# Ion energy loss by grazing wall collisions: response of the cubic angle law

## 1. Premises

An ion of kinetic energy $E_0$ enters a straight cylindrical hole of depth $L$ and diameter $d$, with aspect ratio $A=L/d$. Its path makes the angle $t$ with the axis. Angles refer to the rest frame of the wall and enter formulas in radians.

- **P1, path.** The hole is field-free, so the path is straight between reflections. It lies in a plane containing the axis. The ion therefore crosses the full diameter between bounces, and its grazing angle on the wall is $t$.
- **P2, reflection.** Every wall contact is a reflection at one point, specular in direction. The ion is turned by $2t$ and keeps its angle to the axis. Its speed may change.
- **P3, sharing.** The turn consists of $N$ equal deflections $\theta=2t/N$, all in the plane of incidence and in the same sense. $N$ is a model parameter, independent of angle, energy and masses.
- **P4, collision.** Each deflection is a nonrelativistic elastic collision of the ion, one rigid particle of mass $M_1$, with a free wall atom of mass $M_2$ at rest. The model has no other loss channel. Write $\mu=M_1/M_2$.
- **P5, entry.** Entry points are distributed uniformly along the diameter.
- **P6, small angles.** For the expansions, $t\ll1$ and $\mu\theta\ll1$.

## 2. The law

**One collision.** Let the ion momentum change in magnitude from $p$ to $wp$ while turning by $\theta$. The wall atom takes the vector difference, whose square is $p^2(1+w^2-2w\cos\theta)$. Energy conservation gives

$$1-w^2=\mu\,(1+w^2-2w\cos\theta). \tag{1}$$

The glancing collision is the root with $w\to1$ as $\theta\to0$:

$$w(\theta)=\frac{\mu\cos\theta+\sqrt{1-\mu^2\sin^2\theta}}{1+\mu}. \tag{2}$$

For $\mu>1$ a real root requires $\sin\theta\le1/\mu$. The ion keeps the energy fraction $w^2$, and expansion of (2) gives

$$-\ln w^2=\mu\theta^2\left[1+\frac{3\mu^2-1}{12}\,\theta^2+O(\theta^4)\right]. \tag{3}$$

The leading term is the recoil energy $(p\theta)^2/2M_2$ divided by the ion energy $p^2/2M_1$.

**One bounce.** Energy fractions multiply, so their logarithms add. To leading order the $N$ collisions lower the logarithm of the energy by

$$N\mu\left(\frac{2t}{N}\right)^2=\frac{4\mu t^2}{N}.$$

**Number of bounces.** An ion entering at distance $s$ from the wall ahead of it first strikes at depth $s/\tan t$, then at intervals $d/\tan t$. It makes

$$n=\left\lfloor A\tan t+1-s/d\right\rfloor$$

bounces. Write $A\tan t=m+f$, with $m$ an integer and $0\le f<1$. By P5 a fraction $f$ of the ions makes $m+1$ bounces and the rest make $m$. The mean is $\bar n=A\tan t$.

**Whole hole.** One ion arrives with the energy $E_0w^{2Nn}$. Let $E$ denote the geometric mean of the arrival energy over entry points, and define the loss exponent $X=-\ln(E/E_0)$. Premises P1 to P5 give the unexpanded kinematic value

$$X_{\rm kin}=-2NA\tan t\;\ln w(2t/N). \tag{4}$$

Insert (3) and $\tan t=t+t^3/3+\dots$:

$$X_{\rm kin}=\frac{4\mu At^3}{N}\left[1+\varepsilon+O(t^4)\right],\qquad \varepsilon=\frac{t^2}{3}\left(1+\frac{3\mu^2-1}{N^2}\right). \tag{5}$$

Under P6 the leading term is the **cubic angle law**:

$$\boxed{\;\frac{E}{E_0}=e^{-X},\qquad X=4\,\frac{M_1}{M_2}\,\frac{A\,t^3}{N}\;} \tag{6}$$

Two powers of $t$ come from the loss per bounce and one from the number of bounces.

## 3. Reference case

A CF$_3^+$ ion, treated as one particle, enters an opening in an amorphous carbon mask at $t$ = 3° with $E_0$ = 2000 eV. The opening has $L$ = 3000 nm and $d$ = 60 nm, so $A$ = 50. The wall is modelled as free carbon atoms, with an assumed $N$ = 3. All numbers below belong to this model.

The given atomic masses are 12 amu for C, 19 amu for F and 28 amu for Si. Then $M_1$ = 69 amu and $\mu$ = 5.75.

- Each collision deflects the ion by 2°, below the kinematic limit $\arcsin(1/\mu)$ = 10.0°.
- The logarithmic loss per bounce is $4\mu t^2/N$ = 0.0210, and $\bar n$ = 2.62.
- Equation (6) gives $X$ = 0.0550 and $E/E_0$ = 0.9465. The loss $\Delta E=E_0-E$ is 107 eV.
- Equation (4) gives $X_{\rm kin}$ = 0.0556. The correction $\varepsilon$ in (5) is 1.09 %.

By (2), ions with 2 bounces keep the fraction 0.958 of their energy and ions with 3 bounces keep 0.938. The latter make up 62 % of the ions. The arithmetic mean of the retained fraction is 0.94593, and the geometric mean is 0.94588.

## 4. Question

Start from the reference case each time and make one change. Does the retained fraction $E/E_0$ rise or fall, and by what factor $g=X'/X$ does the loss exponent change? Primes mark the changed case. Reason first, then calculate.

1. The angle $t$ is doubled.
2. The diameter is halved at fixed depth.
3. CF$_3^+$ is replaced by CF$^+$.
4. The wall atoms are silicon in place of carbon, with the same $N$.
5. Each turn is shared among twice as many collisions.
6. The three deflections of a bounce are unequal, in the ratio 1 : 2 : 3.
7. The entry energy is doubled at fixed angle.
8. The entry energy is doubled at fixed transverse entry energy $E_\perp=E_0\sin^2t$.
9. The path misses the axis and crosses the hole along chords of length $d/2$, at the same angle $t$ to the axis.

## 5. Answer by reasoning

**Rule.** The exponent is the number of bounces times the logarithmic loss per bounce, so the two factors can be tracked separately. Once $g$ is known,

$$\frac{E'}{E_0'}=\left(\frac{E}{E_0}\right)^{g}. \tag{7}$$

The retained fraction falls for $g>1$ and rises for $g<1$. The lost fraction $\ell=1-e^{-X}$ obeys

$$\frac{d\ln\ell}{d\ln X}=\frac{X}{e^X-1}. \tag{8}$$

This lies between 0 and 1, because $e^X-1>X$ for $X>0$. Hence $\ell$ changes by a factor between 1 and $g$.

**1. Doubled angle.** Each collision transfers twice the momentum, hence four times the recoil energy. The bounces also come twice as often. The retained fraction falls, with $g=8$.

**2. Halved diameter.** Each bounce is unchanged, but the depth between bounces is halved. The retained fraction falls, with $g=2$. Since (6) contains the two lengths as a ratio, doubling the depth has the same effect, and scaling both together has none.

**3. Lighter ion.** At equal energy $p^2=2M_1E_0$ is smaller, so the same deflection transfers less momentum. The bounce count is unchanged. The retained fraction rises, with $g=M_1'/M_1$ = 0.449.

**4. Heavier wall atom.** The transferred momentum $p\theta$ is unchanged, and the recoil energy varies as $1/M_2$. The retained fraction rises, with $g=M_2/M_2'$ = 0.429.

**5. More collisions per bounce.** Each deflection is halved and costs a quarter as much. There are twice as many of them. The retained fraction rises, with $g=1/2$.

**6. Unequal sharing.** Relax P3 to deflections $\theta_i$ with $\sum_i\theta_i=2t$. The loss per bounce is $\mu\sum_i\theta_i^2$, and

$$\sum_{i=1}^N\theta_i^2=\frac{4t^2}{N}+\sum_{i=1}^N\left(\theta_i-\frac{2t}{N}\right)^2. \tag{9}$$

The last sum cannot be negative, so at this order equal sharing gives the least loss for a given $N$. Here the deflections are $t/3$, $2t/3$ and $t$. Their squares add to $14t^2/9$, against $12t^2/9$ for equal shares. The retained fraction falls, with $g=7/6$.

**7. Higher energy, same angle.** Neither $w$ nor $\bar n$ contains the energy. The retained fraction is unchanged, $g=1$, and the loss $\Delta E$ doubles.

**8. Higher energy, same transverse energy.** The added energy goes into axial motion, so $\sin t'=\sin t/\sqrt2$. At small angles $t\propto E_0^{-1/2}$ and $X\propto E_0^{-3/2}$. The retained fraction rises, with $g=2^{-3/2}$. For $X\ll1$,

$$\Delta E\simeq E_0X\propto E_0^{-1/2},$$

so the loss in electronvolts falls too, although the ion carries more energy.

**9. Path off the axis.** Relax P1. Project the path on the cross-section, and let $\varphi$ be the angle between this projection and the wall normal at impact. The chord has length $d\cos\varphi$. Specular reflection preserves both $t$ and $\varphi$.

With entry points uniform along the chord, the mean bounce count rises to $A\tan t/\cos\varphi$. The velocity component normal to the wall is the fraction $\sin t\cos\varphi$ of the speed. The grazing angle $\gamma$ therefore obeys

$$\sin\gamma=\sin t\cos\varphi ,$$

and each bounce turns the ion by $2\gamma$. At small angles,

$$X'=\frac{At}{\cos\varphi}\cdot\frac{4\mu t^2\cos^2\varphi}{N}=X\cos\varphi. \tag{10}$$

For $\cos\varphi=1/2$ there are twice as many bounces, each costing a quarter as much. The retained fraction rises, with $g=1/2$.

## 6. Answer by calculation

The columns marked "law" use the factors just predicted, inserted in (7). The columns marked "kin." use (4) with the changed inputs and no expansion, with $g=X'_{\rm kin}/X_{\rm kin}$. For cases 6 and 9, respectively, (4) becomes

$$X'_{\rm kin}=-2A\tan t\sum_i\ln w(\theta_i),\qquad X'_{\rm kin}=-\frac{2NA\tan t}{\cos\varphi}\,\ln w(2\gamma/N).$$

Every deflection in the table satisfies $\mu\sin\theta<1$.

| Case | $g$, law | $g$, kin. | $E/E_0$, law | $E/E_0$, kin. | $\Delta E$ in eV, law |
|---|---|---|---|---|---|
| Reference | 1 | 1 | 0.946 | 0.946 | 107 |
| 1. Angle doubled | 8 | 8.29 | 0.644 | 0.631 | 712 |
| 2. Diameter halved | 2 | 2 | 0.896 | 0.895 | 208 |
| 3. CF$^+$ ion | 0.449 | 0.446 | 0.976 | 0.976 | 48.8 |
| 4. Silicon wall | 0.429 | 0.425 | 0.977 | 0.977 | 46.6 |
| 5. $N$ doubled | 1/2 | 0.496 | 0.973 | 0.973 | 54.3 |
| 6. Unequal sharing | 1.17 | 1.18 | 0.938 | 0.937 | 124 |
| 7. $E_0$ doubled, $t$ fixed | 1 | 1 | 0.946 | 0.946 | 214 |
| 8. $E_0$ doubled, $E_\perp$ fixed | 0.354 | 0.351 | 0.981 | 0.981 | 77.1 |
| 9. Chord $d/2$ | 1/2 | 0.496 | 0.973 | 0.973 | 54.3 |

**Signs and sizes.** Every predicted sign is confirmed. The two values of $g$ differ by 3.6 % in case 1 and by at most 0.83 % in the other cases. In case 1 the correction $\varepsilon\propto t^2$ quadruples, to 4.35 %, which puts the kinematic factor above 8.

**Lost fraction.** In case 1 the exponent grows eightfold, while $\ell$ grows by the factor 6.65, from 5.35 % to 35.6 %. This factor lies between 1 and $g$, as (8) requires.

**What is held fixed.** Cases 7 and 8 have the same entry energy and opposite responses of $\Delta E$. In case 8, $E_\perp$ stays at 5.48 eV and the angle falls to 2.12°. The loss changes by the factor 0.720, against the small-$X$ prediction $1/\sqrt2$ = 0.707.

**Equal factors.** Cases 5 and 9 share $g=1/2$ because both double the total number of collisions and halve the deflection in each. Case 5 does so within each bounce, case 9 by adding bounces.

## 7. Small changes and compensation

Logarithmic differentiation of (6) collects the responses to all five parameters:

$$\frac{\delta X}{X}=3\,\frac{\delta t}{t}+\frac{\delta A}{A}+\frac{\delta M_1}{M_1}-\frac{\delta M_2}{M_2}-\frac{\delta N}{N}. \tag{11}$$

A small relative change of angle weighs three times as much as the same relative change of any other parameter. The slope of the retained fraction is

$$\frac{d(E/E_0)}{dt}=-\frac{3X}{t}\,e^{-X}.$$

At the reference point this is a fall of 5.21 percentage points per degree.

Holding $X$ fixed at given masses and $N$ requires $At^3$ to stay constant. The doubled aspect ratio of case 2 is therefore offset by reducing the angle by the factor $2^{-1/3}$, from 3° to 2.38°.

Setting $X=\ln2$ gives the angle at which half the energy is lost:

$$t_{1/2}=\left(\frac{N\ln2}{4\mu A}\right)^{1/3}. \tag{12}$$

For the reference ion and opening, (12) gives 6.98°, and solving (4) numerically gives 6.84°. By (12), doubling the assumed $N$ raises this angle by the factor $2^{1/3}$ = 1.26, and doubling the aspect ratio lowers it by the same factor.

The plot below shows the retained fraction against $t$ for $\mu$ = 5.75, $A$ = 50 and $N$ = 3, from the law (6) and from the unexpanded value (4), together with the law for doubled $A$ and for doubled $N$. The reference curves are almost flat at the smallest angles and then fall steeply through one half near $t_{1/2}$ = 6.98°, with the kinematic curve slightly below the law. Doubling $A$ compresses the curve of the law along the angle axis by the factor $2^{1/3}$, and doubling $N$ stretches it by the same factor.

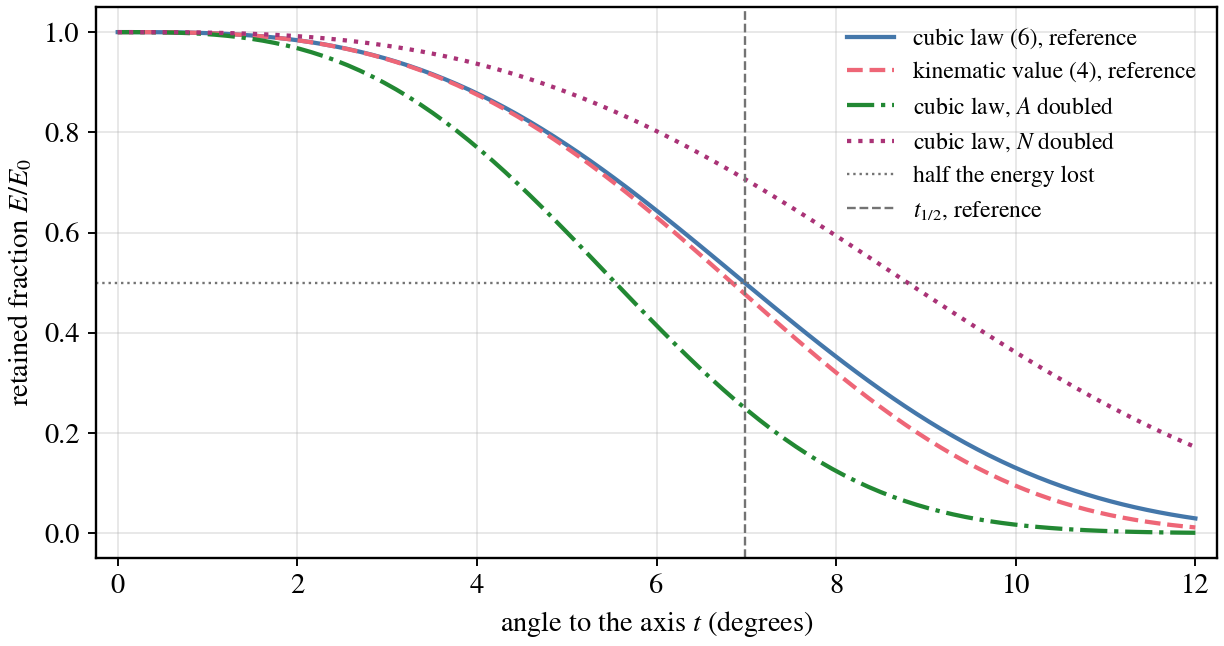

